## Question

A logic path has $N$ equal stages. The delay of each stage is set by one ageing transistor, whose charged traps raise the threshold voltage magnitude.

1. Find the relative delay guard band of the path at normal quantile $z$.
2. Find the $z$ that belongs to a failure probability $e$ of a chip with $M$ such paths.
3. Find a band that bounds the failure probability at finite trap number.
4. Evaluate the results for a model FinFET path with 20 stages, a mean trap step of 3 mV and a mean total shift of 30 mV per transistor.

## Premises and conventions

- **Signs.** $V$ is the supply voltage, $V_T$ the fresh threshold magnitude, and $V>V_T$. A positive shift $\Delta V_i$ of stage $i$ raises the threshold magnitude and slows the stage.
- **Delay.** A stage with load $C$ has delay $t=CV/I$, with drive current $I=K(V-V_T)^a$ and $a>0$. Ageing changes the threshold and leaves $C$, $V$, $K$ and $a$ fixed. All fresh stages are identical.
- **Linear response.** The delay change is taken to first order in $\Delta V_i/(V-V_T)$.
- **Traps.** At the end of life, transistor $i$ holds $n_i$ charged traps. The number $n_i$ is Poisson distributed with mean $\nu$. Each trap adds a step drawn from an exponential law of mean $h$. All trap numbers and steps are independent.
- **Mean shift.** $m$ is the mean total shift of one transistor at the end of life.
- **Paths.** The $M$ paths have equal fresh delay and equal $N$, and they share no ageing transistor. The chip fails if at least one path exceeds its allowed delay.

The guard band $g$ is the allowed relative increase of path delay: a path passes if its aged delay is at most $(1+g)$ times its fresh delay.

## Solution

### Step 1. From threshold shift to path delay

With the shifted threshold, the stage delay is

$$t_i=\frac{CV}{K(V-V_T-\Delta V_i)^a}.$$

Its logarithmic derivative with respect to the shift, taken at zero shift, is $a/(V-V_T)$. To first order, therefore,

$$\frac{t_i-t_0}{t_0}=\frac{a}{V-V_T}\,\Delta V_i ,$$

where $t_0$ is the fresh stage delay. The fresh path delay is $Nt_0$. Summing the stage changes and dividing by $Nt_0$ gives the relative path change

$$G=\frac{a}{V-V_T}\,D,\qquad D=\frac1N\sum_{i=1}^{N}\Delta V_i .$$

The path thus responds to the average shift of its transistors.

### Step 2. Mean and variance of one transistor

An exponential step $X$ of mean $h$ has $\langle X^2\rangle=2h^2$, hence variance $h^2$. For a fixed trap number $n$, the shift has mean $nh$ and variance $nh^2$. Averaging over $n$ gives

$$m=\langle n\rangle h=\nu h,\qquad \nu=\frac mh .$$

The law of total variance adds the mean of the conditional variance to the variance of the conditional mean. A Poisson number has variance $\nu$, so

$$\operatorname{Var}(\Delta V_i)=\nu h^2+h^2\nu=2\nu h^2=2hm .$$

One half comes from the random step height and the other half from the random trap number.

### Step 3. Mean and variance of the path average

The $N$ shifts are independent and have equal laws. Their variances add, and the factor $1/N$ in $D$ enters squared:

$$\langle D\rangle=m,\qquad \operatorname{Var}(D)=\frac{N\,(2hm)}{N^2}=\frac{2hm}{N}.$$

### Step 4. The normal limit

Let $S=ND$ be the sum of all shifts in the path. A sum of independent Poisson numbers is Poisson, so $S$ contains a Poisson number of exponential steps with mean number

$$\lambda=N\nu=\frac{Nm}{h}.$$

The characteristic function of one scaled step is $\langle e^{i\omega X/h}\rangle=1/(1-i\omega)$. Averaging its $k$-th power over the Poisson number $k$ gives

$$\left\langle e^{i\omega S/h}\right\rangle=\exp\!\left[\lambda\left(\frac1{1-i\omega}-1\right)\right].$$

The standardised sum is $W=(S-\lambda h)/(h\sqrt{2\lambda})$. Setting $\omega=u/\sqrt{2\lambda}$ and subtracting the mean gives

$$\ln\langle e^{iuW}\rangle=\lambda\left[\frac1{1-i\omega}-1-i\omega\right]=-\frac{\lambda\omega^2}{1-i\omega}=-\frac{u^2/2}{1-iu/\sqrt{2\lambda}} .$$

The second equality follows from $(1+i\omega)(1-i\omega)=1+\omega^2$. For fixed $u$ and $\lambda\to\infty$ the result tends to $-u^2/2$, the logarithm of the characteristic function of a standard normal variable. By Lévy's continuity theorem, $W$ converges in distribution to that variable.

Let $\Phi$ be the standard normal distribution function. For fixed $z$ and large $\lambda$, the probability $\Phi(z)$ belongs to the boundary

$$D_z\simeq m+z\sqrt{\frac{2hm}{N}} .$$

### Step 5. The guard band

Since $G$ is an increasing linear function of $D$, its quantile follows by multiplying $D_z$ by the sensitivity from Step 1:

$$\boxed{\,g\simeq\frac{a}{V-V_T}\left[m+z\sqrt{\frac{2hm}{N}}\right]}$$

The mean part is independent of $N$. At fixed $z$, the random part falls as $1/\sqrt N$.

### Step 6. From path to chip

If one path passes with probability $\Phi(z)$, independence gives the probability $[\Phi(z)]^M$ that all $M$ paths pass. Setting this equal to $1-e$ yields

$$\boxed{\,z=\Phi^{-1}\!\left[(1-e)^{1/M}\right]}$$

The corresponding failure probability allowed to one path is

$$p=1-(1-e)^{1/M}.$$

### Step 7. A bound at finite trap number

The limit in Step 4 holds at fixed $z$. A small $p$ at finite $\lambda$ needs a separate bound on the tail of $S$.

For $0<\theta<1$, replacing $i\omega$ by $\theta$ in the characteristic function gives the moment generating function. Markov's inequality applied to $e^{\theta S/h}$ then gives, with $x=s/h>\lambda$,

$$P(S\ge s)\le\exp\!\left[\lambda\left(\frac1{1-\theta}-1\right)-\theta x\right].$$

Write $r=1-\theta$. The exponent becomes $\lambda/r+rx-\lambda-x$. Its derivative with respect to $r$ vanishes at $r=\sqrt{\lambda/x}$, which lies between 0 and 1. The second derivative $2\lambda/r^3$ is positive, so this is the minimum. Inserting it gives

$$P(S\ge s)\le\exp\!\left[-\left(\sqrt x-\sqrt\lambda\right)^2\right].$$

The right side equals $p$ when $\sqrt x=\sqrt\lambda+\sqrt{\ln(1/p)}$. Since $D=hx/N$ at this boundary and $h\lambda/N=m$, the bounding guard band is

$$g_{\rm b}=\frac{a}{V-V_T}\left[\sqrt m+\sqrt{\frac hN\ln\frac1p}\,\right]^2 .$$

With this band each path fails with probability at most $p$. The chip then passes with probability at least $(1-p)^M=1-e$. This statement holds for the linear delay response and the trap model in the premises.

### Step 8. The tail probability of the normal band

The bound can be compared with the compound Poisson law itself. A sum of $k\ge1$ exponential steps, in units of $h$, has density $y^{k-1}e^{-y}/(k-1)!$. Weighting with the Poisson probabilities gives, for $y=S/h>0$,

$$f(y)=\sum_{k=1}^{\infty}\frac{e^{-\lambda}\lambda^k}{k!}\,\frac{y^{k-1}e^{-y}}{(k-1)!}
=e^{-\lambda-y}\sqrt{\frac{\lambda}{y}}\;I_1\!\left(2\sqrt{\lambda y}\right).$$

The last form uses the power series of the modified Bessel function $I_1$. The case $k=0$ contributes a probability $e^{-\lambda}$ at $y=0$. The probability that one path exceeds the normal band is therefore

$$p_{\rm n}=\int_{ND_z/h}^{\infty} f(y)\,dy .$$

## Numerical illustration

The exercise sets a supply of 0.75 V, $M=$ 1000 paths and a chip failure probability $e=$ 0.01. The model uses an assumed threshold of 0.30 V and an assumed current exponent $a=$ 1.3. The results belong to this model path.

**Trap statistics.** The mean trap number is $\nu=$ 10.0 per transistor and $\lambda=$ 200 per path. The standard deviation of one transistor's shift is 13.4 mV. For the path average it is 3 mV.

**Quantile.** The failure probability allowed to one path is $p=$ 1.01 × 10⁻⁵, which gives $z=$ 4.26.

**Guard band.** The results are collected below.

| Quantity | Average shift (mV) | Relative delay (%) |
|---|---:|---:|
| Mean part | 30.0 | 8.67 |
| Random part at $z$ | 12.8 | 3.70 |
| Normal guard band $g$ | 42.8 | 12.4 |
| Bounding guard band $g_{\rm b}$ | 46.1 | 13.3 |

**Tail check.** Integrating the density of Step 8 beyond the normal boundary gives $p_{\rm n}=$ 4.63 × 10⁻⁵ for one path. This exceeds the allowed $p$. The chip failure probability with the normal band is $1-(1-p_{\rm n})^M=$ 0.0453, compared with the target of 0.01. The bounding band is larger than the normal band and meets the target within the linear delay model.

The failure probability of one path is plotted against the guard band, with $N=$ 20, $h=$ 3 mV, $m=$ 30 mV, $V=$ 0.75 V, $V_T=$ 0.30 V and $a=$ 1.3 held fixed. The compound Poisson law lies above the normal limit and below the bound over the whole range shown. The normal limit reaches the allowed $p$ at a band of 12.4 %, where the compound Poisson law is still above $p$, while the bound reaches $p$ at 13.3 %.

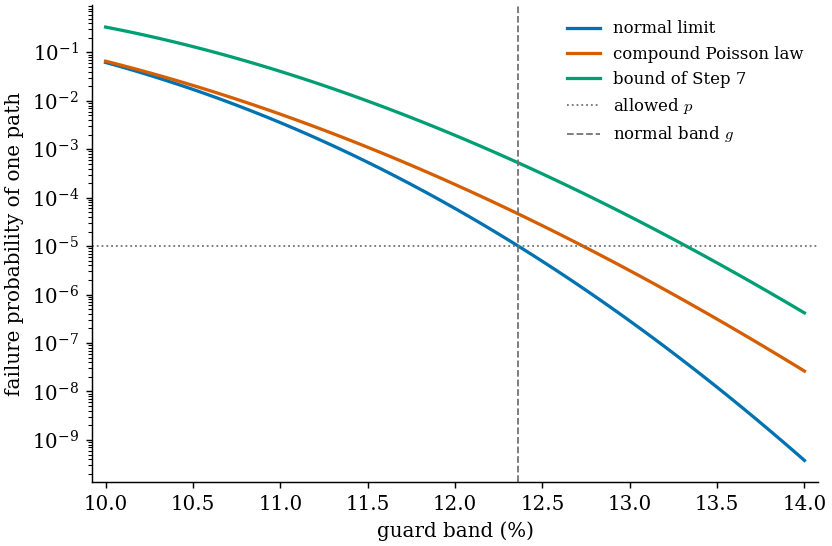

**Second-order delay term.** Expanding the stage delay one order further adds $\tfrac12a(a+1)[\Delta V_i/(V-V_T)]^2$ to its relative change. Since $\langle\Delta V_i^2\rangle=m^2+2hm$, the mean of this term is

$$\frac{a(a+1)}{2}\,\frac{m^2+2hm}{(V-V_T)^2},$$

which equals 0.797 % of the fresh delay here. It is positive and is not included in either guard band.

**Answer.** The first-order normal guard band is 12.4 % of the fresh path delay. The band that keeps the chip failure probability at or below 0.01 in the linear model is 13.3 %.